\section*{Collisional energy loss per ion pair}

\subsection*{1. Premises and conventions}

Electrons of mass $m$ and density $n_e$ move through a vapour of atoms of mass $M$ and density $n_g$. The symbol $T_e$ denotes Boltzmann's constant times the electron temperature, so it is an energy. An electron temperature quoted as 1 V means $T_e=1$ eV. The elementary charge is $e$, and exponentials are written $\exp$.

The derivation rests on these premises.

\begin{enumerate}
\item The electron speeds are Maxwellian. $T_e$ and $n_g$ are uniform in the discharge, while $n_e$ may vary with position.
\item The atoms are at rest and in their ground state before each collision. There are no negative ions and no molecules.
\item An ionising collision takes the energy $\mathcal{E}_{iz}$ and yields one singly charged ion and one new electron. An exciting collision to level $j$ takes the energy $\mathcal{E}_j<\mathcal{E}_{iz}$. The recoil of the atom is set to zero in both.
\item Excited atoms return to the ground state by emitting light that leaves the discharge. They return no energy to the electrons and are not ionised.
\item In elastic collisions the atom does recoil, and the loss is kept to first order in $m/M$.
\item The product of electron speed and elastic momentum-transfer cross section does not depend on speed.
\end{enumerate}

For a process with cross section $\sigma(v)$ the rate coefficient is
\begin{equation}
K=\langle \sigma v\rangle=\int_0^\infty \sigma(v)\,v\,f(v)\,dv ,
\label{K}
\end{equation}
with the normalised speed distribution
\begin{equation}
f(v)=4\pi\left(\frac{m}{2\pi T_e}\right)^{3/2}v^2\exp\left(-\frac{mv^2}{2T_e}\right).
\label{f}
\end{equation}
The number of such collisions per volume and time is $n_en_gK$.

\subsection*{2. Inelastic losses}

Consider the total kinetic energy of all electrons. Let an electron of energy $\varepsilon$ ionise an atom. Two electrons leave the collision, and by energy conservation they share $\varepsilon-\mathcal{E}_{iz}$. The electron population therefore loses $\mathcal{E}_{iz}$, however the remainder is shared.

An exciting collision leaves one electron with $\varepsilon-\mathcal{E}_j$, so the population loses $\mathcal{E}_j$. By premise 4 none of this comes back. The inelastic power loss per volume is
\begin{equation}
p_{in}=n_en_g\left(\mathcal{E}_{iz}K_{iz}+\sum_j\mathcal{E}_jK_j\right).
\label{pin}
\end{equation}

\subsection*{3. Elastic loss}

An electron with velocity $\mathbf{v}$ meets an atom at rest. The centre of mass moves with
\begin{equation}
\mathbf{V}=\frac{m}{m+M}\,\mathbf{v}.
\end{equation}
The relative velocity is $\mathbf{v}$ before the collision and $\mathbf{g}'$ after it. An elastic collision keeps its magnitude, $g'=v$, and turns it by the angle $\theta$. The atom leaves with velocity
\begin{equation}
\mathbf{V}-\frac{m}{m+M}\,\mathbf{g}'=\frac{m}{m+M}(\mathbf{v}-\mathbf{g}').
\end{equation}
Since $|\mathbf{v}-\mathbf{g}'|^2=2v^2(1-\cos\theta)$, the atom carries off
\begin{equation}
\Delta\varepsilon=\frac{2mM}{(m+M)^2}(1-\cos\theta)\,\varepsilon,
\qquad \varepsilon=\frac{mv^2}{2}.
\label{kin}
\end{equation}
Energy conservation makes this the loss of the electron.

Weight (\ref{kin}) with the differential cross section and integrate over solid angle. The factor $1-\cos\theta$ then produces the momentum-transfer cross section
\begin{equation}
\sigma_m=\int(1-\cos\theta)\,\frac{d\sigma}{d\Omega}\,d\Omega .
\end{equation}
To first order in $m/M$ the prefactor is $2m/M$, so the elastic power loss per volume is
\begin{equation}
p_{el}=n_en_g\,\frac{2m}{M}\,\langle\varepsilon\,\sigma_mv\rangle .
\label{pelgen}
\end{equation}
By premise 6, $\sigma_mv=K_{el}$ is a constant and leaves the average. With $u=v\sqrt{m/2T_e}$, the mean energy is
\begin{equation}
\langle\varepsilon\rangle=T_e\,\frac{4}{\sqrt\pi}\int_0^\infty u^4\exp(-u^2)\,du=\frac{3}{2}T_e .
\end{equation}
Hence
\begin{equation}
p_{el}=n_en_g\,\frac{3m}{M}\,T_eK_{el}.
\label{pel}
\end{equation}

The factor 3 depends on premise 6. If instead $\sigma_m$ were constant, then $K_{el}=\sigma_m\langle v\rangle$ and
\begin{equation}
\frac{\langle\varepsilon v\rangle}{\langle v\rangle}
=T_e\,\frac{\int_0^\infty u^5\exp(-u^2)\,du}{\int_0^\infty u^3\exp(-u^2)\,du}=2T_e ,
\end{equation}
and (\ref{pelgen}) would give $4m/M$ in place of $3m/M$. Here $K_{el}$ is the momentum-transfer rate coefficient in either case.

\subsection*{4. Loss per ion pair}

Each ionising collision creates one ion and one electron, so ion pairs appear at the rate $n_en_gK_{iz}$ per volume. Define $\mathcal{E}_c$ as the collisional power loss divided by the rate of pair creation, both integrated over the discharge volume. The integral of $n_e$ is a common factor of numerator and denominator, because $T_e$ and $n_g$ are uniform. It cancels together with $n_g$. Equations (\ref{pin}) and (\ref{pel}) give
\begin{equation}
\mathcal{E}_c=\mathcal{E}_{iz}+\sum_j\mathcal{E}_j\frac{K_j}{K_{iz}}
+\frac{3m}{M}\,T_e\,\frac{K_{el}}{K_{iz}} .
\label{Ec}
\end{equation}
For a given vapour $\mathcal{E}_c$ is a function of $T_e$ alone. The ratio $K_j/K_{iz}$ is the mean number of excitations to level $j$ per ionisation.

Let the discharge be steady, and let all ions be lost at surfaces. The volume then creates as many pairs per time as the surfaces collect ions. If the total ion current to the surfaces is $I_i$, this rate is $I_i/e$, and the total collisional power is
\begin{equation}
P_c=\frac{\mathcal{E}_c}{e}\,I_i .
\label{Pc}
\end{equation}

\subsection*{5. Arrhenius rates from a threshold cross section}

Take for each inelastic process with threshold $\mathcal{E}_t$ the model cross section
\begin{equation}
\sigma(\varepsilon)=\sigma_0\left(1-\frac{\mathcal{E}_t}{\varepsilon}\right)
\quad\mbox{for }\varepsilon>\mathcal{E}_t,
\label{sig}
\end{equation}
and zero below threshold. Set $x=\varepsilon/T_e$. Then $v^3\,dv=(2T_e^2/m^2)\,x\,dx$, and (\ref{K}) with (\ref{f}) becomes
\begin{equation}
K=\bar v\int_0^\infty\sigma(xT_e)\,x\exp(-x)\,dx,
\qquad \bar v=\sqrt{\frac{8T_e}{\pi m}} .
\end{equation}
Insert (\ref{sig}) with $a=\mathcal{E}_t/T_e$. The substitution $x=a+s$ gives
\begin{equation}
\int_a^\infty(x-a)\exp(-x)\,dx=\exp(-a)\int_0^\infty s\exp(-s)\,ds=\exp(-a).
\end{equation}
The rate coefficient has Arrhenius form,
\begin{equation}
K=K_0\exp\left(-\frac{\mathcal{E}_t}{T_e}\right),\qquad K_0=\sigma_0\bar v .
\label{arr}
\end{equation}
The prefactor varies as $\sqrt{T_e}$, and $\bar v$ is the same for every process. A ratio of two prefactors is therefore independent of temperature:
\begin{equation}
\frac{K_{j0}}{K_{iz0}}=\frac{\sigma_j}{\sigma_{iz}},
\end{equation}
where $\sigma_j$ and $\sigma_{iz}$ are the values of $\sigma_0$ for excitation and ionisation.

\subsection*{6. One dominant level}

With (\ref{arr}), level $j$ contributes to (\ref{Ec}) the term
\begin{equation}
\mathcal{E}_j\,\frac{\sigma_j}{\sigma_{iz}}
\exp\left(\frac{\mathcal{E}_{iz}-\mathcal{E}_j}{T_e}\right).
\end{equation}
Let level 1 be the lowest level with $\sigma_1>0$. The contribution of a higher level $j$ relative to that of level 1 is
\begin{equation}
\frac{\mathcal{E}_j\sigma_j}{\mathcal{E}_1\sigma_1}
\exp\left(-\frac{\mathcal{E}_j-\mathcal{E}_1}{T_e}\right).
\end{equation}
This tends to zero as $T_e\to0$. For a finite number of levels the sum of these ratios tends to zero too, so level 1 dominates the excitation loss at sufficiently low $T_e$. From here on this level alone is kept, with energy $\mathcal{E}_{ex}$ and cross-section parameter $\sigma_{ex}$. Its contribution is
\begin{equation}
\mathcal{E}_x=\mathcal{E}_{ex}\,\frac{K_{ex0}}{K_{iz0}}
\exp\left(\frac{\mathcal{E}_{iz}-\mathcal{E}_{ex}}{T_e}\right).
\label{Ex}
\end{equation}

The exponent is positive because $\mathcal{E}_{ex}<\mathcal{E}_{iz}$. As $T_e$ falls, both rates drop, but the ionisation rate drops by the larger factor. More excitations then accompany each ionisation. The logarithmic slope measures the growth:
\begin{equation}
\frac{d\ln\mathcal{E}_x}{d\ln T_e}=-\frac{\mathcal{E}_{iz}-\mathcal{E}_{ex}}{T_e}.
\label{slopex}
\end{equation}
Its magnitude itself rises as $1/T_e$, so the growth is faster than any fixed power of $1/T_e$.

Between two temperatures $T_1$ and $T_2$ the excitation loss changes by the factor
\begin{equation}
\frac{\mathcal{E}_x(T_2)}{\mathcal{E}_x(T_1)}
=\exp\left[(\mathcal{E}_{iz}-\mathcal{E}_{ex})\left(\frac1{T_2}-\frac1{T_1}\right)\right].
\end{equation}
Setting this factor to 2 and solving for $T_2$ gives the temperature at which the loss has doubled:
\begin{equation}
T_2=\frac{T_1}{1+T_1\ln2/(\mathcal{E}_{iz}-\mathcal{E}_{ex})}.
\label{double}
\end{equation}

\subsection*{7. The elastic term at low temperature}

The last term of (\ref{Ec}) has the ionisation rate in its denominator and no threshold in its numerator. With $K_{iz}$ from (\ref{arr}) and $T_e/\bar v=\sqrt{\pi mT_e/8}$ it is
\begin{equation}
\mathcal{E}_{el}=\frac{3m}{M}\,\frac{K_{el}}{\sigma_{iz}}
\sqrt{\frac{\pi mT_e}{8}}\,\exp\left(\frac{\mathcal{E}_{iz}}{T_e}\right),
\label{Eel}
\end{equation}
and its slope is
\begin{equation}
\frac{d\ln\mathcal{E}_{el}}{d\ln T_e}=\frac12-\frac{\mathcal{E}_{iz}}{T_e}.
\label{slopeel}
\end{equation}
For $T_e<2\mathcal{E}_{iz}$ this slope is negative. In that range both temperature-dependent parts of
\begin{equation}
\mathcal{E}_c=\mathcal{E}_{iz}+\mathcal{E}_x+\mathcal{E}_{el}
\label{sum}
\end{equation}
rise as $T_e$ falls, so $\mathcal{E}_c$ rises as well.

To compare the two parts, put $y=\mathcal{E}_{ex}/T_e$ and divide (\ref{Eel}) by (\ref{Ex}):
\begin{equation}
\frac{\mathcal{E}_{el}}{\mathcal{E}_x}=b\,y^{-1/2}\exp(y),
\qquad
b=\frac{3m}{M}\,\frac{K_{el}}{\sigma_{ex}}\sqrt{\frac{\pi m}{8\mathcal{E}_{ex}}} .
\label{ratio}
\end{equation}
The logarithm of this ratio has the derivative $1-1/(2y)$ with respect to $y$. The ratio thus has its minimum, $b\sqrt2\exp(1/2)$, at $y=1/2$, and it increases without bound for larger $y$. If the minimum lies below 1, there is one crossing with $y>1/2$, at the root $y_c$ of
\begin{equation}
y_c-\frac12\ln y_c+\ln b=0 .
\label{cross}
\end{equation}
Below $T_c=\mathcal{E}_{ex}/y_c$ the elastic loss exceeds the excitation loss. Excitation is the larger of the two for $T_c<T_e\le2\mathcal{E}_{ex}$.

Finally, differentiate (\ref{sum}) using (\ref{slopex}) and (\ref{slopeel}):
\begin{equation}
\frac{d\ln\mathcal{E}_c}{d\ln T_e}
=-\frac{1}{\mathcal{E}_c}\left[
\frac{\mathcal{E}_{iz}-\mathcal{E}_{ex}}{T_e}\,\mathcal{E}_x
+\left(\frac{\mathcal{E}_{iz}}{T_e}-\frac12\right)\mathcal{E}_{el}\right].
\label{slopec}
\end{equation}
The constant part $\mathcal{E}_{iz}$ contributes to $\mathcal{E}_c$ but not to the bracket. It therefore weakens the relative growth of the total.

\subsection*{8. Illustration: metal vapour in a sputter source}

Let a sputter source contain a model metal vapour with the atomic mass of copper, $M=63.5$ amu, at $T_e=1.5$ eV. The remaining parameters are assumed:

\begin{itemize}
\item ionisation energy $\mathcal{E}_{iz}=8$ eV and excitation energy $\mathcal{E}_{ex}=4$ eV;
\item cross-section parameters $\sigma_{iz}=0.04$ nm$^2$ and $\sigma_{ex}=0.08$ nm$^2$;
\item momentum-transfer cross section $0.2$ nm$^2$ at the speed $1000$ km/s, whose product is the constant $K_{el}$.
\end{itemize}

The results below belong to this model. Equation (\ref{Ex}) gives 28.8 excitations per ionisation at 1.5 eV. The three parts of (\ref{sum}) follow, with a second column at 3 eV for comparison.

\begin{center}
\begin{tabular}{lrr}
$T_e$ (eV) & 1.5 & 3 \\
\hline
$\mathcal{E}_{iz}$ (eV) & 8 & 8 \\
$\mathcal{E}_x$ (eV) & 115 & 30.3 \\
$\mathcal{E}_{el}$ (meV) & 49.1 & 4.83 \\
$\mathcal{E}_c$ (eV) & 123 & 38.4
\end{tabular}
\end{center}

At the lower temperature each ion pair costs 123 eV, of which the ionisation energy makes up 6.49\%. Cooling the electrons from 3 to 1.5 eV multiplies the excitation loss by 3.79 and the total by 3.21.

The slope (\ref{slopec}) at 1.5 eV is −2.49. By (\ref{double}), the excitation loss doubles once more when $T_e$ has fallen to 1.19 eV. The crossing (\ref{cross}) lies at $T_c=0.359$ eV, below the source temperature, so excitation exceeds elastic loss here.

Which part of the loss is largest as the electrons cool? The three parts of (\ref{sum}) are plotted against $1/T_e$, so that cooling runs to the right, with the energies, cross-section parameters, $K_{el}$ and $M$ of the model vapour held fixed. Excitation leads at the source temperature, $1/T_e=0.667$ eV$^{-1}$, but the elastic loss climbs more steeply and overtakes it at $1/T_c=2.79$ eV$^{-1}$.

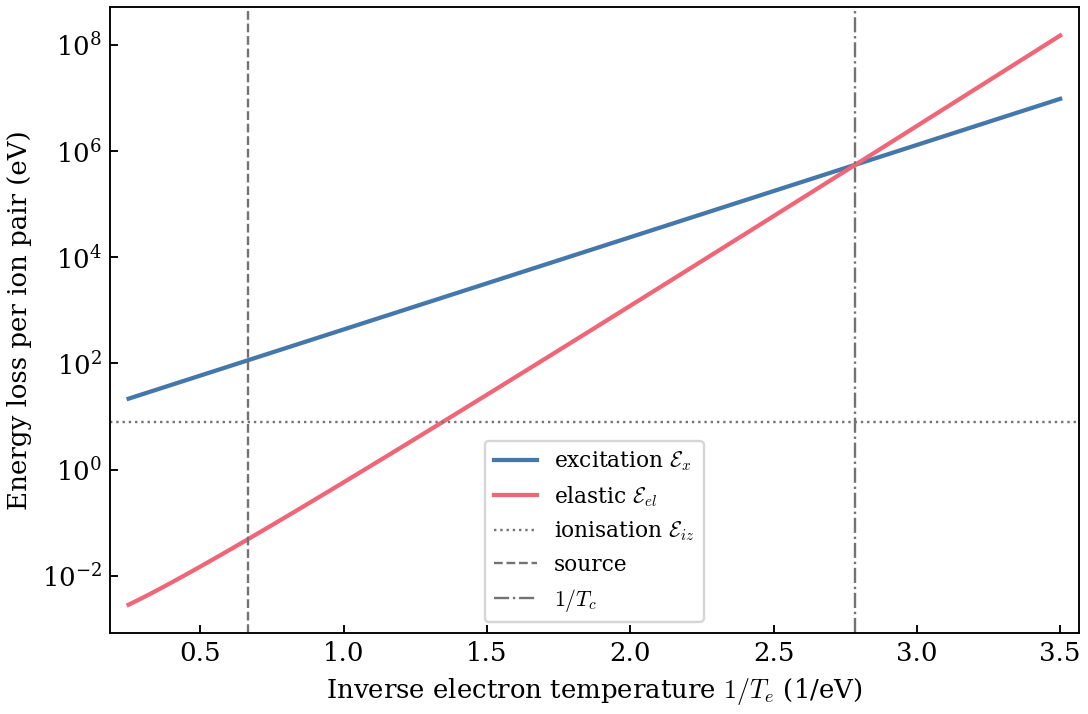

For a total ion current of 1 A to the surfaces, (\ref{Pc}) gives a collisional power of 123 W at 1.5 eV and 38.4 W at 3 eV.